# Charged trap in a periodic oxide cell: do I apply both potential alignment and the third-order Makov–Payne term?

## Question

I model a charged trap in a gate oxide. The oxide is a uniform, linear dielectric with an assumed relative permittivity $\varepsilon_r=$ 4. The trap carries the charge $q=+$2$\,e$, spread as a Gaussian with an assumed standard deviation $\sigma=$ 1.2 Å along each axis:

$$\rho(\mathbf r)=\frac{q}{(2\pi\sigma^2)^{3/2}}\,e^{-r^2/2\sigma^2}.$$

It sits at the centre of a cubic cell of edge $L=$ 12 Å, which is repeated periodically. A uniform background of density $-q/L^3$ neutralises the cell, and the electrostatic potential averages to zero over the cell.

I want the electrostatic energy of a single trap in an infinite oxide. I have three candidate corrections: the first-order point-charge term, the third-order Makov–Payne term, and an alignment term taken from the potential far from the trap.

1. What is the electrostatic energy per periodic cell?
2. How far is the potential away from the trap offset from that of a periodic point charge?
3. Which corrections recover the energy of the isolated trap, and what happens if I apply all three?

## Answer

**Use the first-order term and one of the other two.** For a localised spherical charge, the alignment term and the third-order term are the same quantity. Applying both subtracts it twice.

### Conventions

I use SI units, with $\varepsilon=\varepsilon_r\varepsilon_0$ and $\Omega=L^3$. $V$ is the electric potential, so a positive charge has a positive potential energy where $V>0$. The second radial moment of the charge is

$$Q=\int \rho(\mathbf r)\,r^2\,d^3r .$$

Three potentials appear:

- $V_{\rm iso}$ belongs to the isolated charge and vanishes at infinity.
- $V_{\rm per}$ belongs to the periodic charge with its background and has zero cell average.
- $V_{\rm PC}$ belongs to periodic point charges $q$ with the same background and also has zero cell average.

The offset is $\Delta V=V_{\rm per}-V_{\rm PC}$, taken outside the charge. The energies are $E_{\rm iso}=\frac12\int\rho V_{\rm iso}\,d^3r$ and $E_{\rm per}=\frac12\int\rho V_{\rm per}\,d^3r$. The background adds nothing to $E_{\rm per}$, because it is uniform and $V_{\rm per}$ averages to zero.

The derivation takes $\rho$ to be spherical and to vanish beyond some radius smaller than $L/2$. For your Gaussian, with $X=L/2\sigma$, the fraction of the charge beyond $L/2$ is

$$\operatorname{erfc}\!\left(\frac{X}{\sqrt2}\right)+\sqrt{\frac2\pi}\,X e^{-X^2/2}=\text{1.5 × 10⁻⁵}.$$

I set this fraction to zero in the derivation and then check the result against lattice sums that keep the whole Gaussian.

### Step 1: the far-field offset

Define the difference between the spread charge and a point charge, both isolated:

$$u(r)=V_{\rm iso}(r)-\frac{q}{4\pi\varepsilon r}.$$

By Gauss's law, $u=0$ outside the charge. Now add one copy of $u$ around every lattice site to $V_{\rm PC}$. The sum has the same sources as $V_{\rm per}$ and the same periodicity, so the two differ by a constant. Outside the charges all copies of $u$ vanish, which makes that constant $\Delta V$.

Both $V_{\rm per}$ and $V_{\rm PC}$ average to zero, hence

$$\Delta V=-\frac1\Omega\int u\,d^3r .$$

To find the integral, use $\nabla^2r^2=6$ and Green's identity. The surface terms vanish because $u$ does:

$$6\int u\,d^3r=\int r^2\,\nabla^2u\,d^3r=-\frac1\varepsilon\int r^2\left[\rho-q\,\delta(\mathbf r)\right]d^3r=-\frac{Q}{\varepsilon}.$$

Therefore

$$\boxed{\Delta V=\frac{Q}{6\varepsilon\Omega}}$$

In Gaussian units this reads $2\pi Q/(3\varepsilon_r\Omega)$.

### Step 2: the energy

Around the origin, the point-charge potential can be written as

$$V_{\rm PC}(\mathbf r)=\frac{q}{4\pi\varepsilon}\left(\frac1r-\frac{\alpha}{L}\right)+\frac{q\,r^2}{6\varepsilon\Omega}+h(\mathbf r).$$

The constant $\alpha$ is defined by this expansion. The $r^2$ term has the Laplacian $q/(\varepsilon\Omega)$ that the background requires. What remains, $h$, is harmonic and zero at the origin, so its average over any sphere centred on the origin with radius less than $L$ is zero. It drops out when integrated against a spherical $\rho$.

Inside the charge, $V_{\rm per}=V_{\rm PC}+u+\Delta V$. Insert this into the energy:

$$E_{\rm per}=E_{\rm iso}-\frac{\alpha q^2}{8\pi\varepsilon L}+\underbrace{\frac12\,q\,\Delta V}_{\text{constant shift}}+\underbrace{\frac12\,\frac{qQ}{6\varepsilon\Omega}}_{r^2\text{ potential}} .$$

The last two terms are equal by Step 1. Together they make one full $q\,\Delta V$, despite the factor $\frac12$ in the energy. Solving for the isolated energy gives

$$\boxed{E_{\rm iso}=E_{\rm per}+\frac{\alpha q^2}{8\pi\varepsilon L}-q\,\Delta V,\qquad q\,\Delta V=\frac{qQ}{6\varepsilon\Omega}}$$

The term $-qQ/(6\varepsilon\Omega)$ is the third-order Makov–Payne correction. It scales as $L^{-3}$ at fixed $q$, $Q$ and $\varepsilon$.

### Step 3: numbers for the two corrections

**The lattice constant $\alpha$.** Ewald's formula for the cubic lattice gives $V_{\rm PC}=q\,\psi(\mathbf r/L)/(4\pi\varepsilon L)$ with

$$\psi(\mathbf x)=\sum_{\mathbf n}\frac{\operatorname{erfc}(\sqrt\pi\,|\mathbf x-\mathbf n|)}{|\mathbf x-\mathbf n|}-1+\sum_{\mathbf m\ne0}\frac{e^{-\pi m^2}}{\pi m^2}\cos(2\pi\,\mathbf m\cdot\mathbf x),$$

where $\mathbf n$ and $\mathbf m$ run over integer vectors. Subtracting $1/x$ and letting $x\to0$ leaves $-\alpha$:

$$\alpha=3-\sum_{\mathbf n\ne0}\left[\frac{\operatorname{erfc}(\sqrt\pi\,n)}{n}+\frac{e^{-\pi n^2}}{\pi n^2}\right]=\text{2.8373}.$$

**First-order term.** With $e^2/(4\pi\varepsilon_0)=$ 14.400 eV Å,

$$E_1=\frac{\alpha q^2}{8\pi\varepsilon L}=\frac{\text{2.8373}\times\text{2}^2\times\text{14.400}\ \text{eV Å}}{2\times\text{4}\times\text{12}\ \text{Å}}=\text{1.702}\ \text{eV}.$$

**Offset.** For the Gaussian, each axis contributes $q\sigma^2$ to the second moment, so

$$Q=3q\sigma^2=\text{8.64}\ e\,\text{Å}^2 .$$

With $e/\varepsilon_0=$ 180.95 V Å and $\Omega=$ 1728 Å$^3$,

$$\Delta V=\frac{\text{8.64}\ \text{Å}^2\times\text{180.95}\ \text{V Å}}{6\times\text{4}\times\text{1728}\ \text{Å}^3}=\text{37.70}\ \text{mV}.$$

Multiplying by the charge gives $q\,\Delta V=$ 0.075 eV.

### Step 4: check the offset directly

The Fourier series of the periodic Gaussian potential is

$$V_{\rm per}(\mathbf r)=\frac{q}{\varepsilon\Omega}\sum_{\mathbf G\ne0}\frac{e^{-G^2\sigma^2/2}}{G^2}\,e^{i\mathbf G\cdot\mathbf r},\qquad \mathbf G=\frac{2\pi\mathbf m}{L}.$$

The identity $e^{-bm^2}/m^2=\int_b^\infty e^{-sm^2}ds$ turns the triple sum into a single integral. Define

$$\theta(s)=\sum_{m=-\infty}^{\infty}e^{-sm^2},\qquad \bar\theta(s)=\sum_{m=-\infty}^{\infty}(-1)^m e^{-sm^2},\qquad b=\frac{2\pi^2\sigma^2}{L^2}.$$

At the cell corner, $\mathbf r=(L/2,L/2,L/2)$, and at a face centre, $\mathbf r=(L/2,0,0)$, this gives

$$V_{\rm per}^{\rm corner}=\frac{q}{4\pi^2\varepsilon L}\int_b^\infty\left(\bar\theta^3-1\right)ds,\qquad V_{\rm per}^{\rm face}=\frac{q}{4\pi^2\varepsilon L}\int_b^\infty\left(\bar\theta\,\theta^2-1\right)ds .$$

Ewald's formula supplies $V_{\rm PC}$ at the same points. Differences are taken before rounding.

| Point | $V_{\rm per}$ (mV) | $V_{\rm PC}$ (mV) | Difference (mV) |
|---|---:|---:|---:|
| Corner | -443.45 | -481.15 | 37.70 |
| Face centre | -19.86 | -57.56 | 37.70 |

The potentials themselves differ between the two points, but the offset agrees with $Q/(6\varepsilon\Omega)$ at both.

### Step 5: check the energy directly

The same series gives the energy of the periodic cell without using either correction:

$$E_{\rm per}=\frac{q^2}{8\pi^2\varepsilon L}\int_{2b}^{\infty}\left(\theta^3-1\right)ds=\text{1.758}\ \text{eV}.$$

The lower limit is $2b$ because the energy contains the Gaussian form factor twice.

For the isolated Gaussian, $V_{\rm iso}=q\operatorname{erf}(r/\sqrt2\sigma)/(4\pi\varepsilon r)$. Integrating it against $\rho$ yields

$$E_{\rm iso}=\frac{q^2}{8\pi^{3/2}\varepsilon\sigma}=\text{3.385}\ \text{eV}.$$

This is the target for the corrected cell energy:

| Energy | Value (eV) |
|---|---:|
| $E_{\rm per}$, uncorrected | 1.758 |
| $E_{\rm per}+E_1$ | 3.460 |
| $E_{\rm per}+E_1-q\,\Delta V$ | 3.385 |
| $E_{\rm per}+E_1-q\,\Delta V-qQ/(6\varepsilon\Omega)$ | 3.310 |
| Target $E_{\rm iso}$ | 3.385 |

The first-order term alone overshoots by $q\,\Delta V$. Subtracting the alignment term once lands on the target. Subtracting the third-order term as well undershoots by the same 0.075 eV.

Subtracting $q\,\Delta V$ once keeps the energy on the isolated value across the plotted range, while the first-order term alone lies above it and all three corrections lie below. Both errors shrink as the cell grows. The curves show the corrected energies against the cell edge $L$, with $q=+$2$\,e$, $\sigma=$ 1.2 Å and $\varepsilon_r=$ 4 held fixed.

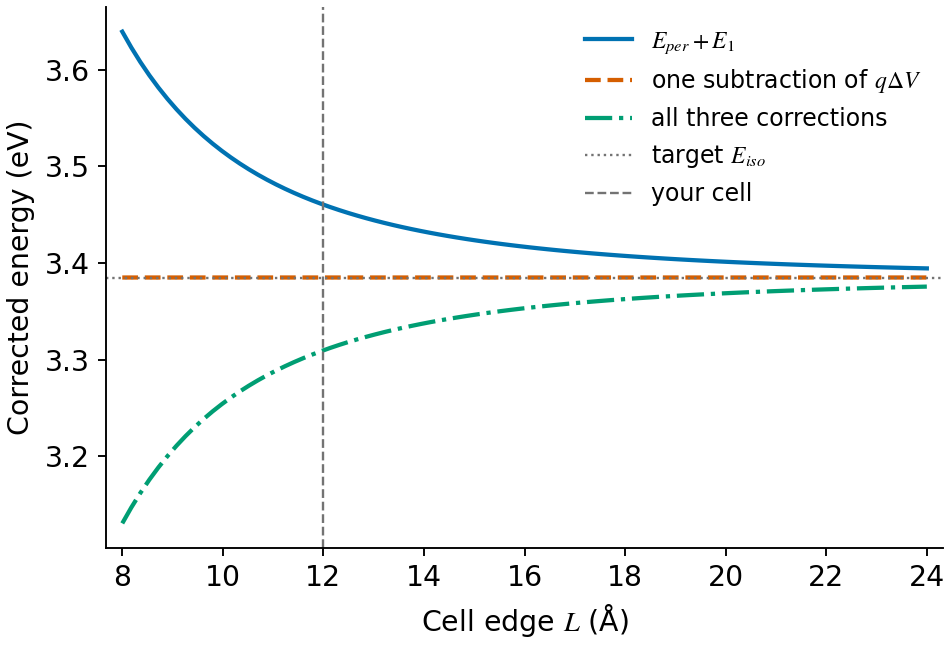

### Answers to the three parts

1. The periodic cell has an electrostatic energy of 1.758 eV.
2. The far-field offset is $\Delta V=+$37.70 mV.
3. Add 1.702 eV and subtract 0.075 eV **once**. The isolated energy in this model is 3.385 eV. Applying all three corrections gives 3.310 eV, which is too low by $q\,\Delta V$.

**Watch the sign if you plot electron potential energy.** In that convention $U=-eV$, so the offset is $\Delta U=-e\,\Delta V$. For $q=Ze$, the alignment correction $-q\,\Delta V$ becomes $+Z\,\Delta U$. It is still the same third-order term.